# Which terms of equal symmetry may cross in the two-centre Coulomb problem

One electron moves in the field of two fixed point charges $Z_1e$ and $Z_2e$ a distance $R>0$ apart, with $Z_1>0$ and $Z_2\ge 0$. The motion is nonrelativistic and spin is left out. The electron has an isotropic mass $\mu m_e$, and the medium has a uniform relative permittivity $\varepsilon$. Lengths and energies are measured in the units

$$a_*=\frac{\varepsilon}{\mu}\,a_0,\qquad E_*=\frac{\mu}{\varepsilon^2}\,E_h,$$

where $a_0$ is the Bohr radius and $E_h$ the hartree. With $r_1$ and $r_2$ the distances from the two centres, the Hamiltonian is

$$H=-\frac12\nabla^2-\frac{Z_1}{r_1}-\frac{Z_2}{r_2}.$$

For $Z_1=Z_2=1$, the choice $\mu=\varepsilon=1$ describes H₂⁺ with clamped nuclei. Other values of $\mu$ and $\varepsilon$ describe a model semiconductor in which two ionised donors share one electron of a single parabolic band.

We consider bound states, $E<0$, with the zero of energy at the continuum threshold, which is the band edge in the donor model. A **term** is a level $E(R)$ followed as a function of the separation. Two terms **cross** where their energies are equal at a finite $R>0$. The repulsion $Z_1Z_2/R$ of the centres shifts all terms equally, so it moves no crossing and is left out of $E$.

## Problem 1. Separate the variables

Place centre 1 at $z=-R/2$ and centre 2 at $z=R/2$. Use the azimuth $\varphi$ about this axis and the prolate spheroidal coordinates

$$\xi=\frac{r_1+r_2}{R}\ge 1,\qquad \eta=\frac{r_1-r_2}{R}\in[-1,1].$$

Reduce $H\psi=E\psi$ to two ordinary differential equations.

**Solution.** In these coordinates the volume element is $(R^3/8)(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi$, and the Laplacian is

$$\nabla^2=\frac{4}{R^2(\xi^2-\eta^2)}\left[\partial_\xi(\xi^2-1)\partial_\xi+\partial_\eta(1-\eta^2)\partial_\eta+\left(\frac1{\xi^2-1}+\frac1{1-\eta^2}\right)\partial_\varphi^2\right].$$

Define

$$p^2=-\frac{ER^2}{2},\qquad a=R(Z_1+Z_2),\qquad b=R(Z_2-Z_1),\tag{1}$$

with $p>0$. Since $r_1=R(\xi+\eta)/2$ and $r_2=R(\xi-\eta)/2$,

$$\frac{Z_1}{r_1}+\frac{Z_2}{r_2}=\frac{2}{R^2}\,\frac{a\xi+b\eta}{\xi^2-\eta^2}.$$

Take $\psi=X(\xi)Y(\eta)e^{im\varphi}$ with integer $m$. The equations contain $m^2$, so we take $m\ge0$. Splitting $\xi^2-\eta^2=(\xi^2-1)+(1-\eta^2)$ in the energy term gives

$$H-E=\frac{2}{R^2(\xi^2-\eta^2)}\,(L_\xi+L_\eta),\tag{2}$$

where

$$L_\xi=-\partial_\xi(\xi^2-1)\partial_\xi+\frac{m^2}{\xi^2-1}+p^2(\xi^2-1)-a\xi,$$

$$L_\eta=-\partial_\eta(1-\eta^2)\partial_\eta+\frac{m^2}{1-\eta^2}+p^2(1-\eta^2)-b\eta.$$

Each operator acts on one variable, so $(L_\xi+L_\eta)XY=0$ requires

$$L_\xi X=-\lambda X,\qquad L_\eta Y=\lambda Y.\tag{3}$$

These are the radial and the angular equation, and they fix our convention for the separation constant $\lambda$. The function $Y$ must be bounded at $\eta=\pm1$, and $X$ must be bounded at $\xi=1$ and decay at infinity.

At a given $E$ the eigenfunctions of $L_\eta$ form a complete set. If a bound state is expanded in them, each coefficient obeys the radial equation, so the product solutions span all bound states.

## Problem 2. Label the solutions

Treat $E<0$ as a free parameter at fixed $R$ and $m$. Order the values of $\lambda$ that each equation admits, and relate their labels to the symmetry and the name of a term.

**Solution.** Both operators are of Sturm–Liouville type. The angular one is the associated Legendre operator plus a bounded term, and in the radial one $p^2(\xi^2-1)$ confines $X$, so both spectra are discrete. By the oscillation theorem the eigenvalues are simple, and the eigenfunction numbered $n$, counting upward from zero, has $n$ interior nodes.

Call the node numbers $n_\xi$ and $n_\eta$. The eigenvalue of $L_\xi$ is $-\lambda$ and that of $L_\eta$ is $+\lambda$, so the two ladders run in opposite directions:

$$\lambda^\xi_0>\lambda^\xi_1>\lambda^\xi_2>\cdots,\qquad \lambda^\eta_0<\lambda^\eta_1<\lambda^\eta_2<\cdots.\tag{4}$$

A bound state needs the same $\lambda$ in both equations. Its energy is therefore a zero of the mismatch

$$D_{n_\xi n_\eta}(E)=\lambda^\xi_{n_\xi}(E)-\lambda^\eta_{n_\eta}(E).\tag{5}$$

For equal charges $b=0$, and $L_\eta$ is unchanged by $\eta\to-\eta$. Each $Y$ is then even or odd, with parity $(-1)^{n_\eta}$. Inversion through the midpoint sends $\eta\to-\eta$ and $\varphi\to\varphi+\pi$, so the state has parity $(-1)^{n_\eta+m}$, written $g$ for $+1$ and $u$ for $-1$. **Equal symmetry** means equal $m$ and, for equal charges, equal parity.

Terms are named after the united atom. Let $R\to0$ at fixed $E$ and fixed distance $r$ from the midpoint, so that $\xi\to2r/R$ and $p,b\to0$. The angular equation becomes the associated Legendre equation, with $\lambda=l(l+1)$. The radial equation becomes that of a hydrogen-like atom of charge $Z_1+Z_2$ and principal quantum number $N$. Counting nodes gives

$$l=n_\eta+m,\qquad N=n_\xi+l+1.\tag{6}$$

A name lists $N$, the letter $s,p,d$ for $l=0,1,2$, the letter $\sigma$ for $m=0$, and the parity. Thus $2s\sigma_g$ has $(n_\xi,n_\eta)=(1,0)$, and $3d\sigma_g$ has $(0,2)$.

## Problem 3. Find how the two ladders move with energy

Show that, at fixed $R$ and $m$, every $\lambda^\xi$ rises with $E$ and every $\lambda^\eta$ falls. How many levels can one pair $(n_\xi,n_\eta)$ have?

**Solution.** Take $X$ and $Y$ real, with $\int X^2d\xi=\int Y^2d\eta=1$. Angle brackets denote averages with the weight $X^2$ or $Y^2$.

Differentiate $L_\eta Y=\lambda^\eta Y$ with respect to $p^2$, multiply by $Y$ and integrate. Because $L_\eta$ is self-adjoint, the terms containing the derivative of $Y$ cancel, which is the Hellmann–Feynman theorem. The same step applied to the radial equation gives the pair

$$\frac{\partial\lambda^\eta}{\partial(p^2)}=\langle1-\eta^2\rangle,\qquad \frac{\partial\lambda^\xi}{\partial(p^2)}=-\langle\xi^2-1\rangle.$$

By (1), $\partial(p^2)/\partial E=-R^2/2$, while $a$ and $b$ do not depend on $E$. Hence

$$\frac{\partial\lambda^\xi}{\partial E}=\frac{R^2}{2}\langle\xi^2-1\rangle>0,\qquad \frac{\partial\lambda^\eta}{\partial E}=-\frac{R^2}{2}\langle1-\eta^2\rangle<0.\tag{7}$$

The inequalities are strict because $\xi^2-1$ and $1-\eta^2$ are positive inside their intervals. Subtraction gives

$$\frac{\partial D}{\partial E}=\frac{R^2}{2}\,W>0,\qquad W=\langle\xi^2\rangle-\langle\eta^2\rangle.\tag{8}$$

A strictly increasing function has at most one zero. **At fixed $R$ and $m$, each pair $(n_\xi,n_\eta)$ has at most one level**, so the three integers label a term without ambiguity.

The opposite signs in (7) belong to the convention (3). If the constant is redefined as $\lambda-p^2$, both derivatives gain $R^2/2$ and both are positive. The mismatch $D$ is unchanged by this shift, and so is the conclusion.

## Problem 4. Derive the crossing rule

Two distinct terms A and B have the same $m$. Which node numbers allow $E_A=E_B$?

**Solution.** Suppose that $n_\xi^B\ge n_\xi^A$ and $n_\eta^B\ge n_\eta^A$, with at least one inequality strict. By (4), raising $n_\xi$ lowers $\lambda^\xi$, and raising $n_\eta$ raises $\lambda^\eta$. Either change lowers the mismatch (5), so $D_B(E)<D_A(E)$ at every $E<0$. At the energy of A,

$$D_B(E_A)<D_A(E_A)=0.$$

By (8), $D_B$ increases with $E$, so its zero lies above $E_A$. Therefore $E_B>E_A$ at every $R$ at which both levels exist. Exchanging the names A and B covers the case in which both inequalities are reversed.

The remaining case is that one node number is larger and the other smaller. **Two terms of equal $m$ can cross only if**

$$\left(n_\xi^A-n_\xi^B\right)\left(n_\eta^A-n_\eta^B\right)<0.\tag{9}$$

**Terms that share $n_\xi$ or $n_\eta$ never cross**, and neither do terms whose two node numbers differ in the same sense. The proof used no relation between $Z_1$ and $Z_2$, so it holds for unequal charges too. Condition (9) is a necessary one: it leaves the pairs that satisfy it to be decided by calculation.

## Problem 5. Check the rule in closed form

Take $Z_1=1$, $Z_2=0$, $m=0$ and the hydrogen level $E=-1/8$. Find two separated solutions and their node numbers.

**Solution.** Equation (1) gives $p=R/4$, $a=4p$ and $b=-4p$. Try $X=e^{-p\xi}(\xi+\gamma)$ with a constant $\gamma$. The terms in $\xi^2$ and $\xi^3$ cancel, leaving

$$L_\xi X=-e^{-p\xi}\left[(2+2p\gamma)\,\xi+2p\right].$$

This equals $-\lambda X$ if $\lambda=2+2p\gamma$ and $\lambda\gamma=2p$. Eliminating $\gamma$ gives $\lambda^2-2\lambda-4p^2=0$, so

$$\lambda_\pm=1\pm\sqrt{1+4p^2},\qquad \gamma_\pm=\frac{2p}{\lambda_\pm}.$$

Because $b=-a$, the operator $L_\eta$ is $-L_\xi$ with $\xi$ replaced by $\eta$. Hence $Y=e^{-p\eta}(\eta+\gamma)$ solves the angular equation with the same $\lambda$.

Each factor vanishes where its variable equals $-\gamma$. Since $\lambda_+>2p$, we have $0<\gamma_+<1$: the node lies in the $\eta$ interval, and the state is $(0,1)$. Since $\gamma_+\gamma_-=-1$, we have $\gamma_-<-1$: the node lies in the $\xi$ interval, and the state is $(1,0)$. The two states of equal energy have node numbers that differ in opposite senses, as (9) demands.

## Problem 6. Show that the two states do not couple

In an orthonormal basis of two states, the eigenvalues of the Hamiltonian matrix differ by

$$\Delta=\sqrt{(H_{AA}-H_{BB})^2+4|H_{AB}|^2}.$$

A zero of $\Delta$ needs both $H_{AA}=H_{BB}$ and $H_{AB}=0$. The von Neumann–Wigner noncrossing rule rests on the premise that these are independent conditions for states of equal symmetry, so that the single parameter $R$ generically cannot meet both. Show that separability removes the second condition.

**Solution.** At a crossing, A and B have the same $p$, $a$, $b$ and $m$, and therefore the same operators $L_\xi$ and $L_\eta$. By (9) they differ in both node numbers. Their radial factors then belong to different eigenvalues of one self-adjoint operator, and so do their angular factors:

$$\int X_AX_B\,d\xi=0,\qquad \int Y_AY_B\,d\eta=0.\tag{10}$$

Keep these functions of $\xi$ and $\eta$ fixed as a basis, and let $R$ move away from the crossing. Their overlap is proportional to

$$\int\xi^2X_AX_B\,d\xi\int Y_AY_B\,d\eta-\int X_AX_B\,d\xi\int\eta^2Y_AY_B\,d\eta,$$

which vanishes by (10). In the matrix element of $H-E$, the factor $\xi^2-\eta^2$ of the volume element cancels the denominator in (2). What remains is proportional to

$$\int X_AL_\xi X_B\,d\xi\int Y_AY_B\,d\eta+\int X_AX_B\,d\xi\int Y_AL_\eta Y_B\,d\eta.$$

Each product contains one of the integrals (10), whatever values of $R$ and $E$ enter the operators. Thus $H_{AB}=0$ in this basis at every $R$, and $H_{AA}=H_{BB}$ is the single condition left. By (4), the two states at the crossing are distinguished by different values of $\lambda$.

## Problem 7. Turn the equations into matrices

For $Z_1=Z_2=1$, set up a scheme that yields the $\sigma_g$ terms from matrix eigenvalues.

**Solution.** Here $m=0$, $b=0$ and $a=2R$, so the angular equation depends on $p$ alone. Expand $Y$ in the normalised Legendre polynomials $u_l=\sqrt{l+1/2}\,P_l(\eta)$ with even $l$. They obey

$$-\partial_\eta(1-\eta^2)\partial_\eta u_l=l(l+1)u_l,\qquad \eta u_l=c_{l+1}u_{l+1}+c_lu_{l-1},$$

with $c_0=0$ and $c_l=l/\sqrt{4l^2-1}$ for $l\ge1$. Applying the second relation twice gives the symmetric tridiagonal matrix $M$ of $L_\eta$:

$$M_{ll}=l(l+1)+\frac{2p^2(l^2+l-1)}{(2l-1)(2l+3)},\qquad M_{l,l+2}=-\frac{p^2(l+1)(l+2)}{(2l+3)\sqrt{(2l+1)(2l+5)}}.\tag{11}$$

Its eigenvalues, in ascending order, are $\lambda^\eta_0,\lambda^\eta_2,\dots$

For the radial equation put $x=2p(\xi-1)$ and $G=-\partial_x\,x\,\partial_x+x/4$. Since $\xi^2-1=x(x+4p)/(4p^2)$,

$$L_\xi+a\xi=(x+4p)\,G-x\,\partial_x.$$

The Laguerre functions $f_k=e^{-x/2}L_k(x)$, with $k=0,1,2,\dots$, are orthonormal on $x\ge0$ and obey

$$Gf_k=\left(k+\tfrac12\right)f_k,$$

$$xf_k=(2k+1)f_k-(k+1)f_{k+1}-kf_{k-1},$$

$$2xf_k'=(k+1)f_{k+1}-f_k-kf_{k-1}.$$

In this basis $L_\xi+a\xi$ has a symmetric tridiagonal matrix $T$, and $\xi$ has a symmetric tridiagonal matrix $S$:

$$T_{kk}=2k^2+2k+1+2p(2k+1),\qquad T_{k,k+1}=-(k+1)^2,$$

$$S_{kk}=1+\frac{2k+1}{2p},\qquad S_{k,k+1}=-\frac{k+1}{2p}.$$

The radial equation for the coefficient vector $v$ becomes

$$(T+\lambda\,\mathbb{1})\,v=2R\,S\,v.\tag{12}$$

At given $p$ and $\lambda$ this is an eigenvalue problem for $2R$. It represents a Sturm–Liouville problem with the positive weight $\xi$, so its ascending eigenvalues belong to $n_\xi=0,1,2,\dots$ Each term is therefore a curve with parameter $p$:

1. Choose $p$ and take $\lambda=\lambda^\eta_{n_\eta}$ from (11).
2. Take the eigenvalue numbered $n_\xi$ from (12) and halve it to obtain $R$.
3. Obtain $E=-2p^2/R^2$ from (1).

Two terms have equal $R$ and $E$ if and only if they have equal $R$ and $p$. A crossing is thus a zero of the function $R_A(p)-R_B(p)$.

## Problem 8. Locate the crossing of 2sσg and 3dσg in H₂⁺

Decide which $\sigma_g$ terms with $N\le3$ may cross. Then find the crossing of A $=2s\sigma_g$ and B $=3d\sigma_g$ near $R=4$.

**Solution.** By (6) there are four such terms, and they form six pairs.

| Pair of $\sigma_g$ terms | Node numbers $(n_\xi,n_\eta)$ | Verdict of (9) |
|---|---|---|
| $1s$, $2s$ | (0,0), (1,0) | no crossing: same $n_\eta$ |
| $1s$, $3s$ | (0,0), (2,0) | no crossing: same $n_\eta$ |
| $2s$, $3s$ | (1,0), (2,0) | no crossing: same $n_\eta$ |
| $1s$, $3d$ | (0,0), (0,2) | no crossing: same $n_\xi$ |
| $2s$, $3d$ | (1,0), (0,2) | not excluded |
| $3s$, $3d$ | (2,0), (0,2) | not excluded |

For A we take the lowest eigenvalue of (11) and the second of (12). For B we take the second of (11) and the lowest of (12). With 8 angular and 12 radial basis functions, two trial values of $p$ give:

| $p$ | $\lambda_A$ | $\lambda_B$ | $R_A$ | $R_B$ |
|---|---|---|---|---|
| 1.5 | 1.4201 | 7.1277 | 3.9382 | 3.9735 |
| 1.6 | 1.6025 | 7.2927 | 4.2618 | 4.1966 |

The continuous function $R_A-R_B$ is negative in the first row and positive in the second, so it has a zero between them. Secant iteration places the crossing at

$p_c$ = 1.5359, $R_c$ = 4.0535, $E_c$ = -0.28712.

The separation constants there are $\lambda_A$ = 1.4846 and $\lambda_B$ = 7.1854. Two rungs of the descending radial ladder coincide with two rungs of the ascending angular ladder:

$$\lambda^\xi_1=\lambda^\eta_0=\lambda_A,\qquad \lambda^\xi_0=\lambda^\eta_2=\lambda_B.$$

Doubling both basis sizes at $p_c$ and $R_c$ changes these four values by less than one part in a million.

The same rungs place two neighbouring terms. For $1s\sigma_g$ the mismatch at the crossing is $D_{00}=\lambda_B-\lambda_A$ = 5.7008, and for $4d\sigma_g$, with node numbers $(1,2)$, it is $D_{12}=-D_{00}$. By (8), the first term lies below $E_c$ and the second above it, in agreement with the ordering of Problem 4.

## Problem 9. Show that the two terms exchange order

Find the slopes of both terms at $R_c$ and their energies at $R=4$. Express the results in laboratory units for H₂⁺ and for a model donor pair with the assumed parameters $\mu$ = 0.2 and $\varepsilon$ = 12.

**Solution.** Along a term the mismatch stays zero. The Hellmann–Feynman theorem gives $\partial\lambda^\xi/\partial a=\langle\xi\rangle$, and Problem 3 gives $\partial D/\partial(p^2)=-W$. With $a=2R$ and $b=0$,

$$-W\,d(p^2)+2\langle\xi\rangle\,dR=0.$$

Differentiating $E=-2p^2/R^2$ then yields

$$\frac{dE}{dR}=-\frac{2E}{R}-\frac{4\langle\xi\rangle}{R^2W}.\tag{13}$$

The averages follow from the eigenvectors of (11) and (12) at the crossing. The energies at $R=4$ follow from solving $R_A(p)=4$ and $R_B(p)=4$ separately.

| Term | $\langle\xi\rangle$ at $R_c$ | $W$ at $R_c$ | $dE/dR$ at $R_c$ | $E$ at $R=4$ |
|---|---|---|---|---|
| $2s\sigma_g$ | 1.9216 | 4.0378 | 0.0258 | -0.28851 |
| $3d\sigma_g$ | 1.5792 | 2.2943 | -0.0259 | -0.28572 |

The $2s\sigma_g$ term rises through the crossing and the $3d\sigma_g$ term falls, so they intersect with different slopes. Multiplying by $a_*$ and $E_*$ gives the laboratory values, of which the last column belongs to the assumed model.

| Quantity | H₂⁺ | Model donor pair |
|---|---|---|
| Length unit $a_*$ | 0.05292 nm | 3.18 nm |
| Energy unit $E_*$ | 27.21 eV | 37.8 meV |
| Separation at the crossing | 0.2145 nm | 12.9 nm |
| Electronic energy at the crossing | −7.813 eV | −10.9 meV |
| $E_B-E_A$ at $R=4$ | 75.9 meV | 0.105 meV |

In H₂⁺ the $2s\sigma_g$ term lies below $3d\sigma_g$ at $R=4$, meets it at 4.054 Bohr radii, and lies above it just beyond that separation. The two terms have equal symmetry, and their crossing satisfies (9): $2s\sigma_g$ has one more radial node and two fewer angular nodes than $3d\sigma_g$.

Solving $R_A(p)=R$ and $R_B(p)=R$, as we did for $R=4$, at other separations traces this exchange of order for $Z_1=Z_2=1$, with the repulsion of the centres left out. The rising $2s\sigma_g$ term and the falling $3d\sigma_g$ term pass through each other at $R_c$ = 4.0535 and $E_c$ = -0.28712, and no gap opens. In the units $a_*$ and $E_*$ the same two curves describe both H₂⁺ and the model donor pair.

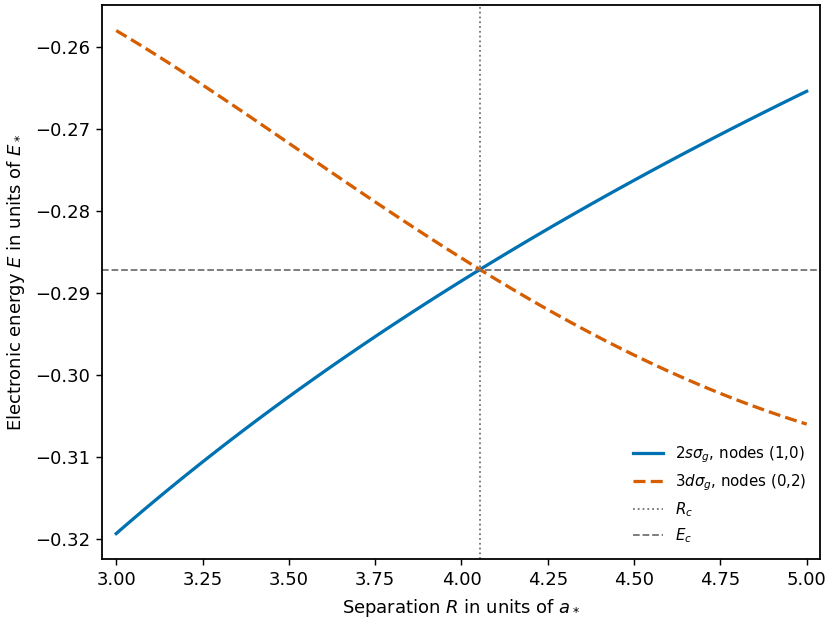

